Question: Where does "long bulk lifetime" enter the bound on recombination at a bare patch?

I am modelling sulfur-passivated n-type GaAs that has lost its sulfur on isolated discs. The intact surface has zero recombination velocity. A disc of radius a has velocity S. Holes diffuse with constant D in a thick crystal, and K is the number of holes the disc captures per second, divided by the hole density far away. For long bulk lifetime I have

1/(πa²S) + 1/(4Da) ≤ 1/K ≤ 1/(πa²S) + 8/(3π²Da),

and for dilute patches of density M, S_eff = M K.

My model parameters are all assumed: a = 200 nm, D = 5 cm²/s, S = 1 × 10⁶ cm/s and a bulk hole lifetime τ = 2 ns. The patch density is M = 1 × 10⁵ per cm². Which step needs the long lifetime, what is the first correction without it, and does it matter for these numbers?

Answer

The lifetime enters through the range of the diffusion kernel. With L = √(Dτ), the first correction is

1/K = 1/K₀ − 1/(2πDL),

where K₀ is the capture coefficient for infinite lifetime. The shift does not depend on S. For your parameters L is 1 µm, and the shift is large enough to put 1/K below your lower bound.

1. The problem with a finite lifetime

Let the crystal fill z > 0. I take low injection, no electric field, and steady uniform generation g. The excess hole density p, which I identify with the hole density, obeys

D∇²p − p/τ + g = 0.

Far from the patch p∞ = gτ. At z = 0 the flux into the surface is D ∂p/∂z, equal to Sp on the disc and zero elsewhere.

Write u = p∞ − p for the deficit and j = Sp for the flux density captured by the disc. Then ∇²u = u/L², and −D ∂u/∂z = j on the disc. A unit point sink on the otherwise reflecting surface produces the deficit

G(r) = exp(−r/L)/(2πDr).

It satisfies the equation away from r = 0, and the flux through a small hemisphere tends to 1. So, on the disc,

j/S + ∫ G j dA′ = p∞.

Here is the assumption: for infinite lifetime the kernel is G₀(r) = 1/(2πDr). The disc value 1/(4Da) and the uniform-flux value 8/(3π²Da) both come from that kernel.

2. A minimum principle for 1/K

Normalise the flux: f = j/∫j dA, so that ∫f dA = 1. Since ∫j dA = K p∞, the equation becomes

f/S + ∫ G f dA′ = 1/K.

Define, for any trial flux with integral 1,

E[f] = (1/S)∫f² dA + ∫∫ f G f′ dA dA′.

Multiplying the equation by f and integrating gives E = 1/K for the true flux. Now add a change h with ∫h dA = 0. The linear term is (2/K)∫h dA = 0, which leaves E[f + h] = 1/K + E[h]. If w is the deficit field produced by h, Green's theorem gives

∫∫ h G h′ dA dA′ = D ∫ (|∇w|² + w²/L²) dV ≥ 0.

Hence 1/K is the minimum of E. The same argument holds for G₀, without the w²/L² term.

The true flux is also non-negative. Let q = max(−p, 0), multiply the diffusion equation by q and integrate over the crystal. The result is

S∫q² dA + D∫|∇q|² dV + (1/τ)∫q² dV + g∫q dV = 0,

with the first integral over the disc. Every term is non-negative, so q = 0 and j = Sp ≥ 0. For infinite lifetime the last two terms are absent; q is then constant, and it vanishes because p∞ > 0.

3. Your bounds, recovered for infinite lifetime

Lower bound: minimise the two parts of E separately. By the Cauchy–Schwarz inequality the first part is at least 1/(πa²S). For the second, take

f = 1/(2πa√(a² − ρ²)),

where ρ is the distance from the centre. To find its deficit at any point of the disc, use polar coordinates about that point, so that dA/r becomes dr dφ. Along a chord of half-length c, with t measured from its midpoint, a² − ρ² = c² − t². Each chord therefore contributes

∫ dt/√(c² − t²) = π, from −c to c.

Integrating over chord directions from 0 to π gives the deficit π²/(2πD · 2πa) = 1/(4Da) at every point. A flux with constant deficit minimises the second part, by the argument of section 2. This gives the lower bound.

Upper bound: insert the uniform flux f = 1/(πa²). Its first part is 1/(πa²S). The second needs the mean of 1/r over two independent points of the disc. The chord through a point at distance ρ in direction φ has length 2√(a² − ρ² sin²φ); integrating this over direction and averaging over the point gives

⟨1/r⟩ = 16/(3πa).

Dividing by 2πD gives 8/(3π²Da), which is your upper bound.

4. The first correction

For x ≥ 0,

1 − x ≤ exp(−x) ≤ 1 − x + x²/2.

With x = r/L, the kernel satisfies

G₀ − 1/(2πDL) ≤ G ≤ G₀ − 1/(2πDL) + r/(4πDL²).

The first change is a constant, independent of r. Its double integral with any flux of total 1 is that same constant, so neither the shape of the flux nor S affects it.

Let E₀ be the functional with kernel G₀. Inserting the true finite-lifetime flux, which is non-negative, gives

1/K ≥ E₀[f] − 1/(2πDL) ≥ 1/K₀ − 1/(2πDL).

In the other direction, use the infinite-lifetime flux as a trial. Two points of the disc are at most 2a apart, so

1/K ≤ 1/K₀ − 1/(2πDL) + a/(2πDL²).

The remainder is at most a fraction a/L of the correction. This proves the result stated at the top, with an error bound.

The sign has a direct reading. For radial flow towards a small sink, the diffusion resistance of the half-space outside a hemisphere of radius L is

∫ dr/(2πDr²) = 1/(2πDL), from L to infinity.

The first correction removes exactly this resistance: generation in the bulk replaces supply from infinity.

A larger K does not mean that a shorter lifetime increases the captured current at fixed illumination. The current is Kgτ, and to first order

Kgτ = g[K₀τ + K₀²√τ/(2πD√D)].

Both terms fall when τ falls. K rises because it is measured against p∞ = gτ, which falls faster than the current.

5. Bounds that include the lifetime

Combining the lower inequality with your lower bound is immediate. For the upper bound, use the uniform flux again. Polar integration with r² dr in place of dr gives the mean separation of two points, ⟨r⟩ = 128a/(45π). Thus

1/(πa²S) + 1/(4Da) − 1/(2πDL) ≤ 1/K

and

1/K ≤ 1/(πa²S) + 8/(3π²Da) − 1/(2πDL) + 32a/(45π²DL²).

As L goes to infinity at fixed a, these return to your bounds.

6. How large it is for your patches

All the values below belong to the model with your assumed parameters.

Surface term 1/(πa²S): 796 s/cm³
Lifetime correction 1/(2πDL): 318 s/cm³
Width of your original interval: 202 s/cm³

The correction is 1.58 times the width of the interval. Relative to 1/K₀, it lies between 9.10% and 9.66%, because 1/K₀ lies in your original interval. The remainder beyond first order is at most 20% of the correction.

The two intervals for K are:

Infinite lifetime: 2.86 × 10⁻⁴ to 3.03 × 10⁻⁴ cm³/s
Lifetime of 2 ns: 3.12 × 10⁻⁴ to 3.36 × 10⁻⁴ cm³/s

They do not overlap. Your original upper limit on K is too low for this model, even though the patch radius is smaller than L.

For S_eff = M K, define S_eff as capture per unit area divided by p∞, and put the patches on a square array. Their spacing is 31.6 µm. If the four nearest neighbours capture like isolated patches, they lower the density at a given patch by at most a fraction 3.8 × 10⁻¹⁶ of p∞. This follows from G, using the smallest distance between points on neighbouring discs. Treating each patch as isolated then gives

S_eff, infinite lifetime: 28.6 to 30.3 cm/s
S_eff, lifetime of 2 ns: 31.2 to 33.6 cm/s

Here "infinite lifetime" means that the isolated-patch value K₀ is inserted in M K, for comparison.

7. When the lifetime matters

The surface term cancels when the old and new intervals are compared. They are disjoint if

1/(2πL) − 32a/(45π²L²) > [8/(3π²) − 1/4]/a.

This holds for L from a up to 7.40 a. At your radius and diffusivity, the upper end corresponds to a lifetime of 4.38 ns. The criterion does not contain S.

Both finite-lifetime bounds on 1/K rise towards your original bounds as τ grows, and the two intervals begin to overlap at τ = 4.38 ns. The figure plots the bounds of section 5 and your original bounds against τ, with a = 200 nm, D = 5 cm²/s and S = 1 × 10⁶ cm/s held fixed.

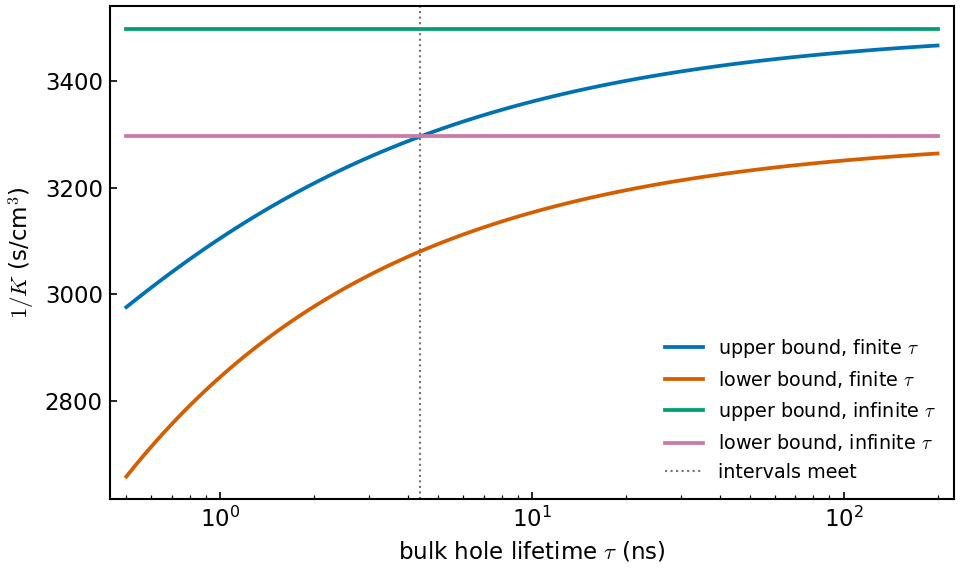

With the other parameters fixed, the first-order correction changes as follows:

τ = 2 ns: L = 1 µm, correction/width = 1.58
τ = 20 ns: L = 3.16 µm, correction/width = 0.499
τ = 200 ns: L = 10 µm, correction/width = 0.158

The correction falls as 1/√τ, so a hundredfold longer lifetime reduces it tenfold. For your 2 ns model, use the bounds in section 5.